# Nernst signal of a degenerate conductor: Mott formula and Sondheimer cancellation

**Result.** For a degenerate isotropic conductor with elastic scattering, the Nernst signal is the energy derivative of the Hall angle at the Fermi energy:

$$S_{xy}=\frac{\pi^2k_B^2T}{3q}\left.\frac{d\theta_H}{d\varepsilon}\right|_{E_F}.$$

For a parabolic band in a weak magnetic field, the Nernst coefficient $\nu=S_{xy}/B$ becomes

$$\nu=\frac{\pi^2k_B^2T}{3m}\left.\frac{d\tau}{d\varepsilon}\right|_{E_F}.$$

It vanishes if the relaxation time $\tau$ does not depend on energy. The derivation starts from the Boltzmann equation.

## 1. Premises and conventions

- The carriers have charge $q$; for electrons $q=-e$ with $e>0$.
- The band is isotropic. Its energy $\varepsilon(k)$ starts at zero and rises with $k=|\mathbf k|$. The velocity is $\mathbf v=\nabla_{\mathbf k}\varepsilon/\hbar$, parallel to $\mathbf k$.
- The mass at energy $\varepsilon$ is defined by $m(\varepsilon)=\hbar k/v$, so that $\mathbf v=\hbar\mathbf k/m(\varepsilon)$. In a parabolic band $m$ is constant.
- Scattering is elastic. Its rate $W$ is symmetric in the initial and final states and depends only on $\varepsilon$ and the angle $\chi$ between them.
- The field $\mathbf B=B\hat{\mathbf z}$ is uniform and enters through the semiclassical Lorentz force. Landau quantisation is left out.
- The temperature gradient and the electric field lie in the $xy$ plane, and the response is linear in both.
- The chemical potential is $\zeta$. The symbol $\mu$ denotes the mobility $e\tau/m$.

With the electrostatic field $\boldsymbol{\mathcal E}$, the electrochemical field is $\mathbf E=\boldsymbol{\mathcal E}-\nabla\zeta/q$. The transport tensors are defined by

$$\mathbf J=\boldsymbol\sigma\mathbf E-\boldsymbol\alpha\nabla T. \tag{1}$$

At $\mathbf J=0$ this gives $\mathbf E=\mathbf S\nabla T$ with $\mathbf S=\boldsymbol\sigma^{-1}\boldsymbol\alpha$. Thus a gradient along $y$ alone produces the transverse field $E_x=S_{xy}\,\partial_yT$. This fixes the sign of the Nernst signal.

## 2. The relaxation time

Write the distribution as $f=f_0+g$, where $f_0$ is the Fermi function with local $\zeta$ and $T$. For a symmetric rate, the Pauli factors combine as

$$f(1-f')-f'(1-f)=f-f',$$

so the collision term is $-\sum_{\mathbf k'}W(f-f')$. The $f_0$ part drops out because both states have the same energy.

Let $g=\mathbf k\cdot\mathbf A(\varepsilon)$. Final states at a given angle $\chi$ are distributed evenly around the direction of $\mathbf k$. Averaging over the azimuth removes the component of $\mathbf k'$ perpendicular to $\mathbf k$ and leaves $\mathbf k\cos\chi$. The collision term is therefore $-g/\tau(\varepsilon)$, with

$$\frac1{\tau(\varepsilon)}=\sum_{\mathbf k'}W\,(1-\cos\chi). \tag{2}$$

For this form of $g$, the relaxation time follows from the stated scattering premises. Section 3 shows that this form solves the transport equation.

## 3. Solving the Boltzmann equation in a magnetic field

The steady-state equation is

$$\mathbf v\cdot\nabla_{\mathbf r}f+\frac q\hbar(\boldsymbol{\mathcal E}+\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}f=-\frac g\tau .$$

To first order in the driving terms, the spatial gradient acts on $f_0$:

$$\nabla_{\mathbf r}f_0=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\left[\nabla\zeta+\frac{\varepsilon-\zeta}{T}\nabla T\right].$$

The electric field also acts on $f_0$ and gives $q\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\partial f_0/\partial\varepsilon$. The magnetic force does not act on $f_0$, because $\nabla_{\mathbf k}f_0$ is parallel to $\mathbf v$ and $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$. It does act on $g$. Collecting terms,

$$\frac g\tau+\frac q\hbar(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}g=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\mathbf v\cdot\mathbf F,\qquad \mathbf F=q\mathbf E-\frac{\varepsilon-\zeta}{T}\nabla T. \tag{3}$$

Insert $g=\mathbf k\cdot\mathbf A(\varepsilon)$. The derivative of $\mathbf A$ with respect to energy yields a vector along $\mathbf v$, which again gives no contribution. What remains is

$$(\mathbf v\times\mathbf B)\cdot\mathbf A=\mathbf v\cdot(\mathbf B\times\mathbf A).$$

With $\mathbf v=\hbar\mathbf k/m$, every term of (3) is now the scalar product of $\mathbf k$ with a vector that depends on $\varepsilon$. The equation holds for all directions of $\mathbf k$ if these vectors balance. Setting

$$\mathbf A=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\frac{\hbar\tau}{m}\,\mathbf C$$

reduces the balance to

$$\mathbf C+\beta\,\hat{\mathbf z}\times\mathbf C=\mathbf F,\qquad \beta(\varepsilon)=\frac{qB\tau(\varepsilon)}{m(\varepsilon)}.$$

In components, $C_x-\beta C_y=F_x$ and $C_y+\beta C_x=F_y$. Inverting this two-by-two system gives

$$\mathbf C=\mathbf M\mathbf F,\qquad \mathbf M=\frac1{1+\beta^2}\begin{pmatrix}1&\beta\\-\beta&1\end{pmatrix}. \tag{4}$$

## 4. Currents carried at each energy

Let $D(\varepsilon)$ be the density of states per volume and energy, both spins included. The current is the sum of $q\mathbf v g$ over states. On an energy shell, the average of $v_ik_j$ is $\delta_{ij}vk/3$. Since $k=mv/\hbar$,

$$\mathbf J=\frac1q\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\sigma_0(\varepsilon)\,\mathbf M(\varepsilon)\,\mathbf F(\varepsilon),\qquad \sigma_0=\frac{q^2Dv^2\tau}{3}. \tag{5}$$

Define $\boldsymbol\sigma(\varepsilon)=\sigma_0(\varepsilon)\mathbf M(\varepsilon)$. Comparing (5) with (1) gives

$$\boldsymbol\sigma=\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\boldsymbol\sigma(\varepsilon),\qquad
\boldsymbol\alpha=\frac1{qT}\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)(\varepsilon-\zeta)\,\boldsymbol\sigma(\varepsilon). \tag{6}$$

The energy-resolved Hall angle follows from (4):

$$\tan\theta_H(\varepsilon)=\frac{\sigma_{xy}(\varepsilon)}{\sigma_{xx}(\varepsilon)}=\beta(\varepsilon). \tag{7}$$

## 5. The Mott relation for the tensor

Now take the conductor to be degenerate, $k_BT\ll E_F$, with $\boldsymbol\sigma(\varepsilon)$ smooth over a few $k_BT$ around $E_F$. Put $\varepsilon=\zeta+k_BTx$. The thermal weight becomes

$$\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon=\frac{dx}{4\cosh^2(x/2)}.$$

This weight is even in $x$, integrates to one, and has second moment $\pi^2/3$. The lower limit may be moved to $-\infty$ to the order kept, since the weight decays exponentially.

Expand $\boldsymbol\sigma(\varepsilon)$ about $\zeta$. The leading term of the first integral in (6) is $\boldsymbol\sigma(\zeta)$. In the second integral the constant term is odd and vanishes, while the linear term contributes the second moment. At fixed density, $\zeta$ differs from $E_F$ at order $T^2$, so to leading order

$$\boldsymbol\alpha=K\left.\frac{d\boldsymbol\sigma}{d\varepsilon}\right|_{E_F},\qquad K=\frac{\pi^2k_B^2T}{3q}. \tag{8}$$

All energy derivatives below are taken at $E_F$ with $B$ held fixed.

## 6. The Nernst signal as the derivative of an angle

A matrix with equal diagonal elements $a$ and off-diagonal elements $b$ and $-b$ can be represented by the complex number $a+ib$. Sums, products and inverses of such matrices follow the rules for complex numbers. Both $\boldsymbol\sigma$ and $\boldsymbol\alpha$ have this form, so $\mathbf S=\boldsymbol\sigma^{-1}\boldsymbol\alpha$ becomes

$$S_{xx}+iS_{xy}=K\,\frac{d}{d\varepsilon}\ln(\sigma_{xx}+i\sigma_{xy}). \tag{9}$$

The imaginary part of the logarithm is the phase of $\sigma_{xx}+i\sigma_{xy}$, which is $\theta_H$. Hence

$$S_{xy}=K\frac{d\theta_H}{d\varepsilon}=\frac{\pi^2k_B^2T}{3q}\,\frac1{1+\beta^2}\frac{d\beta}{d\varepsilon}. \tag{10}$$

No expansion in $B$ was made. The real part of (9) gives the thermopower in the field,

$$S_{xx}=K\left[\frac{d\ln\sigma_0}{d\varepsilon}-\frac{\beta}{1+\beta^2}\frac{d\beta}{d\varepsilon}\right].$$

## 7. Two terms and their cancellation

The $xy$ element of $\boldsymbol\alpha=\boldsymbol\sigma\mathbf S$ is $\alpha_{xy}=\sigma_{xx}S_{xy}+\sigma_{xy}S_{xx}$. Dividing by $\sigma_{xx}$,

$$S_{xy}=\frac{\alpha_{xy}}{\sigma_{xx}}-S_{xx}\tan\theta_H. \tag{11}$$

The first term is the transverse current driven directly by the temperature gradient, expressed as a field. The second arises because the thermoelectric field along the gradient drives a Hall current of its own.

To first order in $B$, $\sigma_{xx}=\sigma_0$ and $\sigma_{xy}=\sigma_0\beta$. Let $S=K\,d\ln\sigma_0/d\varepsilon$ be the zero-field thermopower. The two terms are

$$\frac{\alpha_{xy}}{\sigma_0}=K\left[\beta\frac{d\ln\sigma_0}{d\varepsilon}+\frac{d\beta}{d\varepsilon}\right],\qquad
S\tan\theta_H=K\beta\frac{d\ln\sigma_0}{d\varepsilon}. \tag{12}$$

The energy dependence of $\sigma_0$, which includes the density of states and the velocity, enters both terms equally and cancels. What survives is $K\,d\beta/d\varepsilon$. This is the Sondheimer cancellation, and it is complete when $\tau/m$ has zero slope at $E_F$.

### Constant $\tau/m$ without degeneracy

If $\tau/m$ is the same at all energies, the cancellation does not require a degenerate conductor. The matrix $\mathbf M$ is then constant and can be taken out of the integral in (5). It is invertible, so $\mathbf J=0$ requires

$$\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\sigma_0(\varepsilon)\,\mathbf F(\varepsilon)=0.$$

Inserting $\mathbf F$ from (3) makes $\mathbf E$ parallel to $\nabla T$. The transverse field vanishes at any $B$ within the premises of section 1. The carriers above and below $\zeta$ respond to the temperature gradient with opposite signs, but the magnetic field turns their currents through the same angle. Once the total current along the gradient is zero, the transverse sum is zero too.

## 8. Parabolic band

With constant $m$, $d\beta/d\varepsilon=(qB/m)\,d\tau/d\varepsilon$. The charge in $K$ cancels, and (10) gives

$$\nu=\frac{S_{xy}}B=\frac{\pi^2k_B^2T}{3m}\,\frac{1}{1+\beta^2}\frac{d\tau}{d\varepsilon}. \tag{13}$$

The sign of $\nu$ follows the slope of $\tau$ and does not depend on the sign of the carriers.

Take a power law $\tau\propto\varepsilon^r$ near $E_F$. The density of states varies as $\varepsilon^{1/2}$ and $v^2$ as $\varepsilon$, so $\sigma_0\propto\varepsilon^{3/2+r}$. The weak-field terms in (12) are then

$$\frac{\alpha_{xy}}{\sigma_0}=\left(\tfrac32+2r\right)\frac{K\beta}{E_F},\qquad
S\tan\theta_H=\left(\tfrac32+r\right)\frac{K\beta}{E_F}.$$

In units of $K\beta/E_F$:

| $r$ | $\alpha_{xy}/\sigma_0$ | $S\tan\theta_H$ | $S_{xy}$ |
|---|---|---|---|
| −1/2 | 1/2 | 1 | −1/2 |
| 0 | 3/2 | 3/2 | 0 |
| 1/2 | 5/2 | 2 | 1/2 |
| 3/2 | 9/2 | 3 | 3/2 |

The difference is $r$ in each row. Using $\mu=e\tau/m$ at $E_F$,

$$\nu=\frac{\pi^2}{3}\,r\,\frac{k_B}{e}\,\frac{k_BT}{E_F}\,\mu. \tag{14}$$

For $r$ of order one, the coefficient is therefore of order $(k_B/e)(k_BT/E_F)\mu$.

For each nonzero $r$, the magnitude of the Nernst signal peaks at $\beta=1$ and falls again in stronger fields, while for $r=0$ the signal stays zero throughout. The curves show $S_{xy}$ from (10) in units of $K/E_F$ for the parabolic band with $\tau\propto\varepsilon^r$, each at fixed $r$. The straight line is the weak-field form for $r=1/2$, which joins the full result at small $\beta$.

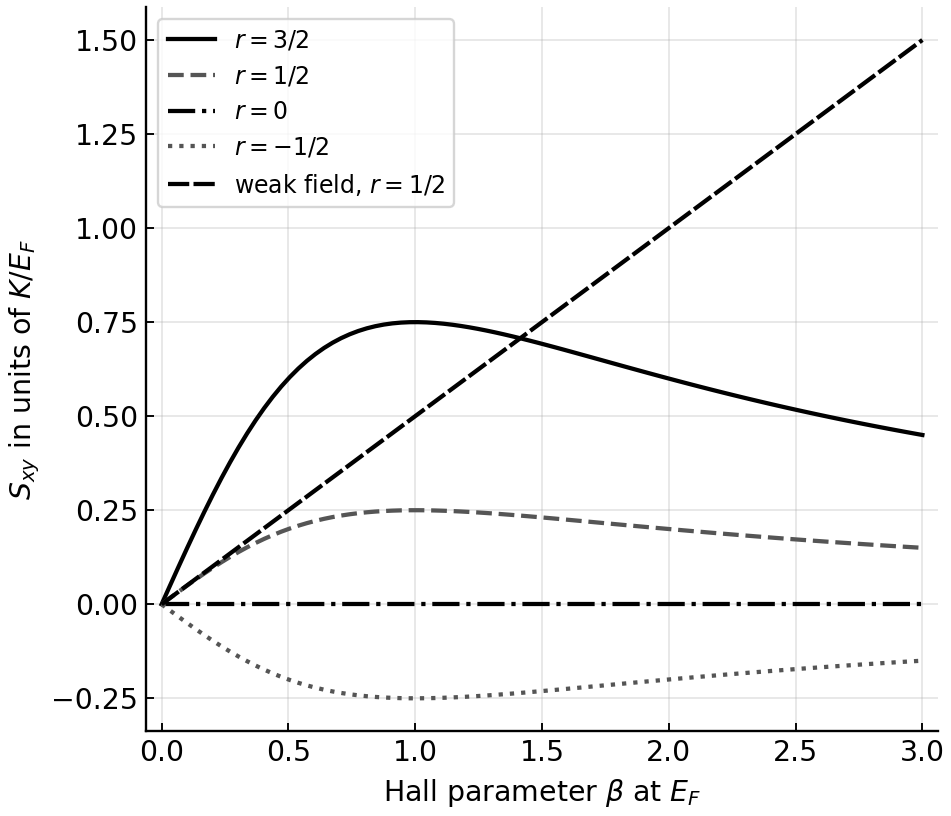

### What changes in a nonparabolic band

For a general isotropic band, the weak-field coefficient is

$$\nu=\frac{\pi^2k_B^2T}{3}\frac{d}{d\varepsilon}\left(\frac{\tau}{m}\right).$$

As an example, let $\hbar^2k^2/(2m_0)=\varepsilon(1+a\varepsilon)$ with $a>0$. Differentiating with respect to $k$ gives $m(\varepsilon)=m_0(1+2a\varepsilon)$. For constant $\tau$,

$$\nu=-\frac{\pi^2k_B^2T}{3}\,\frac{2a\tau}{m_0(1+2aE_F)^2}.$$

A constant relaxation time thus gives a negative $\nu$ here. The cancellation is a condition on $\tau/m$, not on $\tau$ alone.

## 9. Numerical illustration: a model metal line at room temperature

Consider a model metal line with electron carriers at 300 K in a field of 1 T. The model has a parabolic band with an assumed mass equal to the free-electron mass. Its Fermi energy is assumed to be 5.5 eV, its relaxation time at $E_F$ is assumed to be 2.5 × 10⁻¹⁴ s, and the exponent is assumed to be $r=$ 0.5. Scattering is taken as elastic, as in section 1. The results belong to this model.

**Degeneracy and field strength.** The ratio $k_BT/E_F$ is 0.00470. The mobility is 44.0 cm²/(V s), and $\beta=$ −0.00440. The factor $1/(1+\beta^2)$ is 0.999981, so the weak-field formulas apply at the precision printed here.

**The two terms.** The zero-field thermopower is $S=$ −2.67 × 10⁻⁶ V/K. The terms in (12) are

- $\alpha_{xy}/\sigma_0=$ 1.46 × 10⁻⁸ V/K,
- $S\tan\theta_H=$ 1.17 × 10⁻⁸ V/K.

Their difference is $S_{xy}=$ 2.93 × 10⁻⁹ V/K, which is 0.200 of the first term.

**Nernst coefficient.** Equation (14) gives

$\nu=$ 2.93 × 10⁻⁹ V/(K T).

As a check on the low-temperature expansion, the integrals in (6) can be evaluated numerically with $\zeta=E_F$ and the power law for $\tau$. Inverting the resulting conductivity tensor gives $\nu=$ 2.93 × 10⁻⁹ V/(K T).

**Transverse voltage.** Let the line run along $y$ with a temperature gradient of 10⁵ K/m and a width of 1000 nm along $x$. The transverse field is $E_x=\nu B\,\partial_yT=$ 2.93 × 10⁻⁴ V/m. The magnitude of the electrochemical voltage between the edges is 2.93 × 10⁻¹⁰ V.